# Solution key: critical charge of an SRAM node with a resistor load

**Question.** A memory cell stores a high level on a node of capacitance $C$. A polysilicon resistor $R$ connects the node to the supply. A rectangular current pulse of duration $T$ pulls the node down. Predict the sign and size of the change in critical charge when

- (a) the pulse is lengthened,
- (b) the load resistance is lowered,
- (c) the node capacitance is lowered,
- (d) a transistor with constant restoring current replaces the resistor,
- (e) the pulse is lengthened in the cell of (d).

The model cell has the assumed values $C$ = 5 fF, trip excursion $V_\text{trip}$ = 1 V, $R$ = 10¹⁰ Ω and $T$ = 100 ps.

## Result to be used

Let $v\ge 0$ be the drop of the node below the supply, with $v(0)=0$. The pulse current $I$ counts as positive when it increases $v$. The premises are that $C$ is constant, that the pulse and the load carry the only currents at the node, and that the cell flips when $v$ reaches $V_\text{trip}$. The critical charge $Q_c$ is the smallest pulse charge $IT$ that flips the cell at given $T$.

**Constant restoring current $I_p$.** For $I>I_p$, during the pulse,

$$C\frac{dv}{dt}=I-I_p,\qquad v(T)=\frac{(I-I_p)T}{C}.$$

The excursion peaks at the end of the pulse. Setting $v(T)=V_\text{trip}$ gives

$$\boxed{Q_c=C\,V_\text{trip}+I_pT}$$

The first term charges the node; the second replaces what the load returns during the pulse.

**Resistor load.** Here the restoring current is $v/R$, so

$$C\frac{dv}{dt}=I-\frac{v}{R},\qquad v(T)=IR\left(1-e^{-T/RC}\right).$$

The flip condition then gives

$$Q_c=C\,V_\text{trip}\,\frac{x}{1-e^{-x}},\qquad x=\frac{T}{RC}.$$

To first order in $x$ the fraction is $1+x/2$, hence

$$Q_c\approx C\,V_\text{trip}+\frac{V_\text{trip}}{2R}\,T .$$

This is the boxed result with $I_p=V_\text{trip}/2R$, the mean load current while $v$ rises linearly from 0 to $V_\text{trip}$.

**Reference cell.** With $x$ = 2.00 × 10⁻⁶, the load returns 0.031 elementary charges on average during the pulse. The critical charge is $Q_c$ = 5.00 fC, and the first term dominates.

## Answers

**(a) $T$ raised to 1000 ps.**
*Reasoning:* A longer pulse gives the load more time to return charge, so $Q_c$ rises. The rise is tiny because $T$ enters through the small second term alone.
*Calculation:* $\Delta Q_c=V_\text{trip}\,\Delta T/2R$, a relative rise of 9.0 × 10⁻⁴ %. The pulse current needed, $Q_c/T$, falls from 50.0 µA to 5.00 µA. The longer pulse needs a smaller current but slightly more charge.

**(b) $R$ lowered to 10⁶ Ω, with $T$ = 100 ps.**
*Reasoning:* A smaller resistor restores more strongly, so $Q_c$ rises. The relative rise over $C\,V_\text{trip}$ is $x/2$, which stays small as long as $RC$ greatly exceeds $T$.
*Calculation:* Now $x$ = 0.0200, and $Q_c$ = 5.05 fC, a rise of 1.00 %. The full exponential expression gives 5.05 fC.

**(c) $C$ lowered to 4 fF, with the reference $R$ and $T$.**
*Reasoning:* Less charge is needed for the same excursion, so $Q_c$ falls. Since the first term dominates, $Q_c$ falls by nearly the same fraction as $C$.
*Calculation:* $\Delta Q_c=V_\text{trip}\,\Delta C$ = −1 fC, a change of −20.0 %.

**(d) Resistor replaced by a transistor with an assumed constant $I_p$ = 20 µA.**
*Reasoning:* $C$ and $V_\text{trip}$ are kept, so the first term is unchanged. The second term grows with $I_p$, and $Q_c$ rises.
*Calculation:* The second term is $I_pT$ = 2 fC. Thus $Q_c$ = 7 fC, a rise of 40.0 % over the reference cell.

**(e) The cell of (d), with $T$ raised to 1000 ps.**
*Reasoning:* The sign is that of (a), but the second term is now comparable with the first and grows in proportion to $T$. The rise is therefore large.
*Calculation:* $\Delta Q_c=I_p\,\Delta T$ = 18 fC, which gives $Q_c$ = 25 fC. The pulse current needed is 25 µA. It exceeds $I_p$, as the derivation requires.

## Summary

| Case | $Q_c$ (fC) | Change (%) | Compared with |
|---|---|---|---|
| Reference | 5.00 | – | – |
| (a) longer pulse | 5.00 | 9.00 × 10⁻⁴ | reference |
| (b) smaller $R$ | 5.05 | 1.00 | reference |
| (c) smaller $C$ | 4.00 | −20.0 | reference |
| (d) transistor load | 7 | 40.0 | reference |
| (e) transistor load, longer pulse | 25 | 257 | (d) |

In the reference resistor-load cell, $C\,V_\text{trip}$ sets the critical charge, and pulse duration mainly sets the current needed. In the transistor-load cell, pulse duration also changes the critical charge substantially.

The plot below shows $Q_c$ against $T$ for the two loads, with $C$ = 5 fF, $V_\text{trip}$ = 1 V, $R$ = 10¹⁰ Ω for the resistor and $I_p$ = 20 µA for the transistor. Both lines start from $C\,V_\text{trip}$ at $T=0$. The resistor line stays flat on this scale, while the transistor line rises with slope $I_p$.

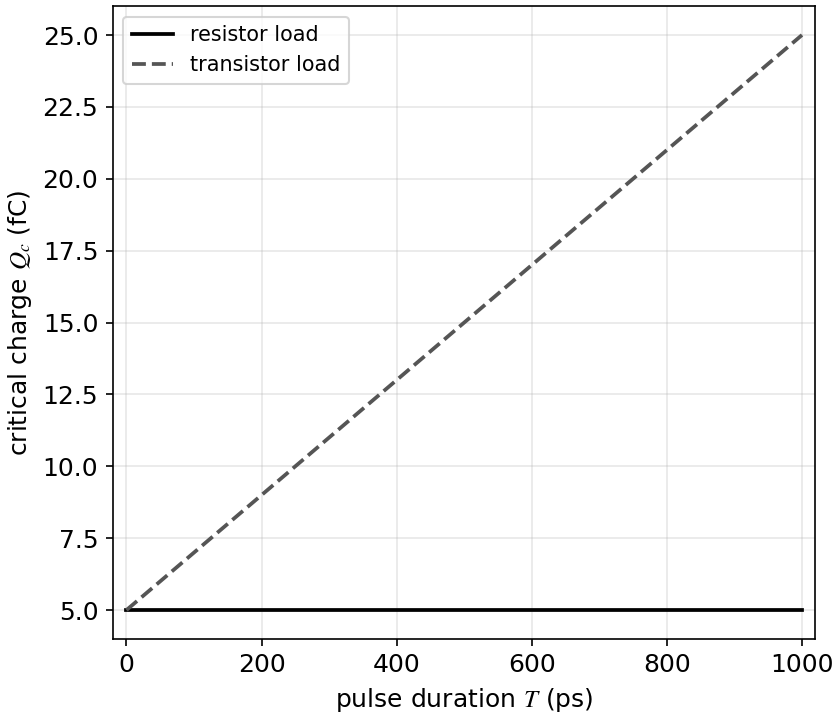

